# Which curve is the current, and how do I get it in amperes?

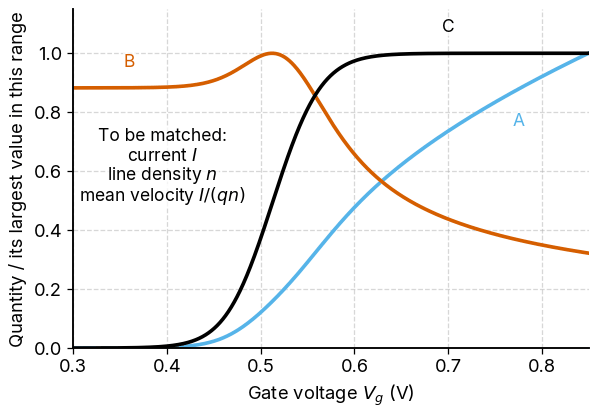

**Question:** The three curves are unlabelled and scaled to their maxima. How do I identify the current and recover its value? This is a calculated ballistic nanowire transistor at 200 K, with 50 mV on the drain.

**Reply:** At the left edge the transistor is off: hardly any electrons reach the channel barrier's top, so density and current vanish. Those few still cross at thermal speed, so their mean velocity doesn't: that's B.

To decide between A and C, compare 0.50 V with the right edge. At 0.50 V, C is about 0.37 and A about 0.12, so C/A is about 3.1; at the right edge it is 1. If C is the current, B must therefore be about three times as high at 0.50 V as at the right edge. If A is the current, B must be three times lower. Look at B, and the matter is settled: C is the current $I$, A the line density $n$.

For the amperes, follow one electron leaving the source with an energy midway between the source and drain Fermi levels, which lie 50 meV apart.

1. **At 0.3 V** the barrier is higher than the electron's energy, and it turns back. Only the few electrons in the hot tail get over.

2. **As the gate voltage rises**, the barrier sinks. Its top is level with our electron exactly where C passes half its plateau, so you can read that gate voltage from the figure.

3. **Further right**, the electron crosses freely, and faster the lower the barrier. Yet C stays flat. In a one-dimensional band, the number of states per unit energy and length goes as $1/v$, while each filled state carries a current proportional to its velocity $v$. The two cancel, leaving only the width of the energy window:

$$I_{\text{plateau}}=\frac{2q^2}{h}V_d = 77.5\ \mu\text{S}\times 0.050\ \text{V}=3.87\ \mu\text{A}$$

Here $q$ is the elementary charge, $h$ Planck's constant and $V_d$ the drain voltage; the 2 counts spin, for the single subband in this model. Multiply any height on C by 3.87 µA and you have the current. The electron mass isn't needed.

Now compare our electron with the average. On the plateau, density is nearly proportional to the wave number at the Fermi level, and in this parabolic band so is velocity. Divide A's height at 0.85 V by its height at 0.70 V: that is roughly the factor by which our electron has sped up at the barrier top. Do the same for B, and you find the mean velocity has *dropped* by that factor.

Both are true. Below the 50 meV window, the drain fills the states running back towards the source as fully as the source fills those running forward. These electrons count in $n$ but their currents cancel. Lowering the barrier adds more of them, so the mean falls while our electron gets faster.

For your decision: once C is flat, more gate voltage buys charge, not current. To raise the plateau in this model, raise the drain voltage.

Time and hardware: the run behind this took 0.06 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
